Dear colleague,

A pump that modulates your drum's stiffness at twice its resonance frequency changes the thermal variances of the two quadratures by the factors 1/(1−r) and 1/(1+r), where r is the pump depth divided by its threshold value. A steady state needs r < 1, so the quieter variance stays above one half of its unpumped value. The six problems below derive this bound and apply it to your aluminium drum at 4 K.

The model is one linear mode with coordinate x, effective mass m, angular frequency ω₀ and energy damping rate Γ, so Q = ω₀/Γ. Primes are time derivatives, angle brackets are averages over the thermal noise, and k is the Boltzmann constant. The equation of motion is

x″ + Γx′ + ω₀²[1 + h sin 2ω₀t] x = F(t)/m,

with pump depth h ≥ 0 and thermal force F. The premises are Γ ≪ ω₀ and h ≪ 1, a pump free of noise and detuning, and a classical bath. All results are to leading order in h and 1/Q.

PROBLEM 1. The pump as a change of damping

Write θ = ω₀t and

x = X cos θ + Y sin θ,
x′ = ω₀(−X sin θ + Y cos θ).

Find the slow equations for X and Y without the thermal force, and the threshold depth hₜ.

Solution. The two definitions agree if X′ cos θ + Y′ sin θ = 0. Differentiating x′ then gives

x″ = −ω₀²x + ω₀(−X′ sin θ + Y′ cos θ).

Let g = −Γx′ − ω₀²h x sin 2θ stand for the damping and pump terms. The equation of motion becomes −X′ sin θ + Y′ cos θ = g/ω₀. Together with the first condition this yields

X′ = −(g/ω₀) sin θ,
Y′ = (g/ω₀) cos θ.

X and Y change little during one period, so average the right-hand sides over θ at fixed X and Y. The damping term contributes −ΓX/2 and −ΓY/2, because sin²θ and cos²θ average to 1/2. In the pump term for X, the product sin 2θ sin θ cos θ = (1/2) sin²2θ averages to 1/4, while sin 2θ sin²θ averages to zero. The pump therefore contributes +ω₀hX/4 to X′. The same averages with the opposite sign contribute −ω₀hY/4 to Y′. Hence

X′ = −(Γ/2)(1 − r) X,
Y′ = −(Γ/2)(1 + r) Y,
r = ω₀h/(2Γ) = hQ/2.

At r = 1 the free amplitude X neither decays nor grows. This defines the threshold:

hₜ = 2/Q, r = h/hₜ.

The pump removes damping from X and adds the same amount to Y.

PROBLEM 2. How much noise enters each quadrature

The thermal force is Gaussian and white, with zero mean and

⟨F(t)F(t′)⟩ = 2mΓkT δ(t − t′),

where t′ is a second time. Find the noise driving X and Y, and their variances with the pump off.

Solution. Adding F/m to g adds the terms

n_X = −F sin θ/(mω₀),
n_Y = F cos θ/(mω₀)

to X′ and Y′. Over times that are long compared with a period and short compared with 1/Γ, sin²θ and cos²θ may be replaced by 1/2. Both noises then have the strength

(2mΓkT)/(m²ω₀²) × 1/2 = Γσ², with σ² = kT/(mω₀²).

Their cross-correlation contains sin θ cos θ, which averages to zero. The two noises are thus independent in the slow description, and neither strength contains h.

With h = 0, a short step dt changes X by −(Γ/2)X dt plus a random increment of variance Γσ²dt that is independent of X. Squaring and averaging gives

d⟨X²⟩/dt = −Γ⟨X²⟩ + Γσ².

The steady value is ⟨X²⟩ = σ², and the same steps give ⟨Y²⟩ = σ². It follows that ⟨x²⟩ = σ²(cos²θ + sin²θ) = σ², so mω₀²⟨x²⟩/2 = kT/2. This is the equipartition theorem, which confirms the normalisation of the noise.

PROBLEM 3. The steady-state limit

The drum is in thermal equilibrium when the pump is switched on at t = 0. Find both variances as functions of time, and the greatest lower bound of ⟨Y²⟩ among steady states.

Solution. The damping rates come from Problem 1 and the noise strength from Problem 2:

d⟨X²⟩/dt = −Γ(1 − r)⟨X²⟩ + Γσ²,
d⟨Y²⟩/dt = −Γ(1 + r)⟨Y²⟩ + Γσ²,
d⟨XY⟩/dt = −Γ⟨XY⟩.

The initial values are σ², σ² and 0. For r ≠ 1 the solutions are

⟨X²⟩ = σ² [1 − r exp(−Γ(1 − r)t)]/(1 − r),
⟨Y²⟩ = σ² [1 + r exp(−Γ(1 + r)t)]/(1 + r),
⟨XY⟩ = 0.

For r < 1 both exponentials vanish at long times, which leaves

⟨X²⟩ = σ²/(1 − r), ⟨Y²⟩ = σ²/(1 + r).

At r = 1 the limit of the first solution is ⟨X²⟩ = σ²(1 + Γt), which grows without end. For r > 1 the growth is exponential. A steady state of the linear drum therefore requires 0 ≤ r < 1, and in that range

1/2 < ⟨Y²⟩/σ² ≤ 1.

The lower bound is approached as r → 1 and is not attained. Define squeezing in decibels as −10 log₁₀(⟨Y²⟩/σ²). Its bound is 10 log₁₀ 2 = 3.01 dB.

The origin of the factor 2 is visible in the rates. The noise input to Y is fixed, and the pump can raise the damping rate of Y to at most twice its natural value before the damping of X is used up. Above threshold ⟨Y²⟩ does relax to a value below σ²/2, but ⟨X²⟩ diverges at the same time, so the state of the drum is not steady.

PROBLEM 4. A wrong detection phase

Your demodulator reads Z = Y cos δ + X sin δ, with a phase error δ. Show that no choice of δ beats δ = 0. Then find the best pump depth for a fixed error 0 < δ < π/4.

Solution. Since ⟨XY⟩ = 0, the steady variance of Z is

⟨Z²⟩/σ² = cos²δ/(1 + r) + sin²δ/(1 − r) = (1 − r cos 2δ)/(1 − r²).

At fixed r this is smallest when cos 2δ = 1, where it equals 1/(1 + r). The bound of Problem 3 thus covers every quadrature.

Now fix δ and write c = cos 2δ, s = sin 2δ. The derivative with respect to r is

−(c − 2r + cr²)/(1 − r²)².

It is negative at r = 0. The numerator vanishes at two values of r whose product is 1, so one of them lies below threshold:

r* = (1 − s)/c = tan(π/4 − δ).

The derivative changes from negative to positive there, so r* is the minimum. Inserting it gives 1 − r*c = s and 1 − r*² = 2s/(1 + s), hence

⟨Z²⟩/σ² at r* = (1 + sin 2δ)/2.

The phase error adds (sin 2δ)/2 to the limiting value 1/2. Pumping beyond r* makes the reading noisier, because the amplified quadrature leaks into Z.

With a phase error, the variance of the reading passes through a minimum below threshold and then rises, whereas for δ = 0 it keeps falling towards 1/2. The curves show the steady ratio ⟨Z²⟩/σ² against r, with δ held at 0 and at assumed errors of 0.03 and 0.06 rad. The larger error puts the minimum at a weaker pump and a higher variance.

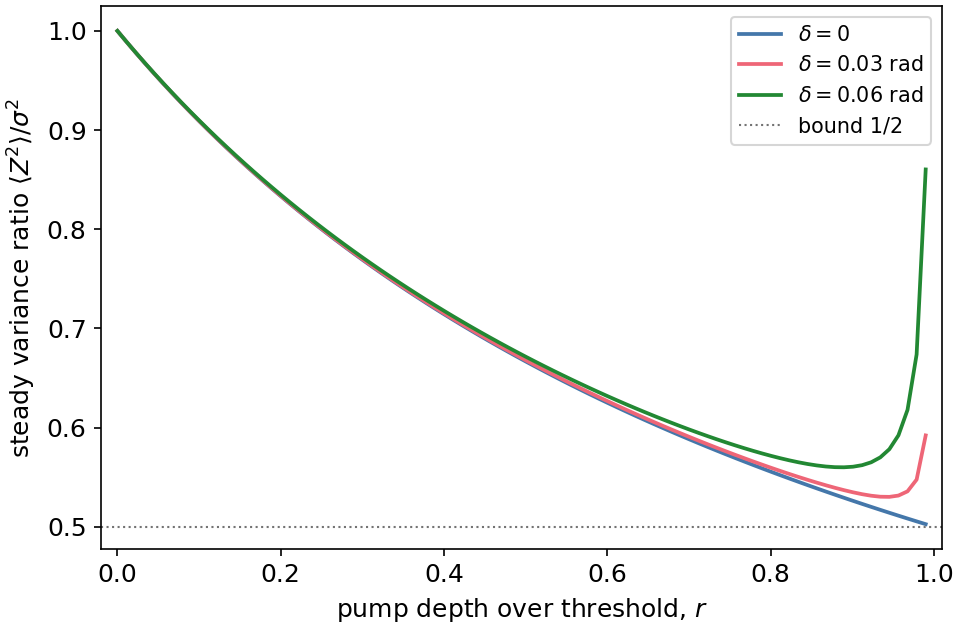

PROBLEM 5. Why a spectrum can show a larger reduction

A spectrum analyser displays the noise density of Y at an offset Ω from the carrier. Find the reduction at Ω = 0 and reconcile it with Problem 3.

Solution. Use the two-sided density S(Ω), normalised so that ⟨Y²⟩ is the integral of S(Ω) dΩ/2π over all Ω. The linear equation for Y, driven by white noise of strength Γσ², gives

S(Ω) = Γσ²/[Ω² + Γ²(1 + r)²/4].

Divided by its value at r = 0, the density at Ω = 0 is 1/(1 + r)². This ratio tends to 1/4 at threshold, a reduction of 6.02 dB.

The integral over all offsets is σ²/(1 + r), in agreement with Problem 3. The two results are compatible because the pump also broadens the line of Y by the factor 1 + r. The height falls by (1 + r)², the width grows by 1 + r, and the area falls by 1 + r. At offsets Ω ≫ Γ the ratio of densities tends to 1. The factor 2 limits the total variance, and the factor 4 limits the density at line centre. A quoted squeezing value therefore has to state which of the two it describes.

PROBLEM 6. Your aluminium drum at 4 K

Take a model drum with assumed frequency ω₀/2π = 10 MHz, assumed effective mass m = 2 × 10⁻¹⁴ kg and assumed quality factor Q = 20000. The pump is set to r = 0.8. The assumed phase error is δ = 0.03 rad. Check the classical premise, then find the threshold, the two rms amplitudes, the settling time and the best squeezing that this detection phase permits.

Solution.

(a) Classical premise. The ratio of the energy quantum to the thermal energy is ħω₀/kT = 1.20 × 10⁻⁴. By the fluctuation–dissipation theorem, the symmetrised quantum noise at ω₀ follows from the classical noise when kT is replaced by (ħω₀/2) coth(ħω₀/2kT). To leading order this raises the noise strength by the fraction (ħω₀/kT)²/12 = 1.2 × 10⁻⁹. Both quadratures receive the same factor, so it cancels from the squeezing ratio.

(b) Threshold. The damping rate is Γ = 3140 s⁻¹ and the threshold depth is hₜ = 2/Q = 1.00 × 10⁻⁴. The chosen pump has h = rhₜ = 8.00 × 10⁻⁵. Since h multiplies the stiffness, this is its fractional modulation amplitude.

(c) Amplitudes. The unpumped rms value of each quadrature is

σ = √(kT/mω₀²) = 8.36 × 10⁻¹³ m.

With the pump on, the steady rms values are

squeezed: σ/√(1 + r) = 6.23 × 10⁻¹³ m,
amplified: σ/√(1 − r) = 1.87 × 10⁻¹² m.

The squeezing of the variance is 2.55 dB, and the amplified variance rises by 6.99 dB. At line centre the density of Y falls by 5.11 dB. Below threshold the squeezed rms value stays above σ/√2 = 5.91 × 10⁻¹³ m.

(d) Settling. By Problem 3, ⟨X²⟩ differs from its final value by the fraction r exp(−Γ(1 − r)t). To bring this fraction down to 0.01, wait

t = ln(r/0.01)/[Γ(1 − r)] = 0.00697 s

after switching on the pump.

(e) Phase error. At the chosen pump depth the misaligned reading has ⟨Z²⟩/σ² = 0.560, which is 2.52 dB of squeezing. The best depth for this phase error is r* = tan(π/4 − δ) = 0.942. There the variance ratio is (1 + sin 2δ)/2 = 0.530, or 2.76 dB. The gain costs time: the wait for the same settling tolerance rises to 0.0248 s.

(f) What cooling changes. In the classical regime and at fixed m, ω₀ and r, the steady variances σ²/(1 + r) and σ²/(1 − r) are proportional to T, so a colder drum has smaller variances in both quadratures. The ratios 1/(1 + r) and 1/(1 − r) contain neither T nor m. Q and the pump depth enter through the single combination r = hQ/2: a higher Q lowers the pump depth needed for a given r and leaves the bound at r = 1 in place. For your drum, as for any mode that meets the stated premises, the steady variance of the quieter quadrature remains above kT/(2mω₀²).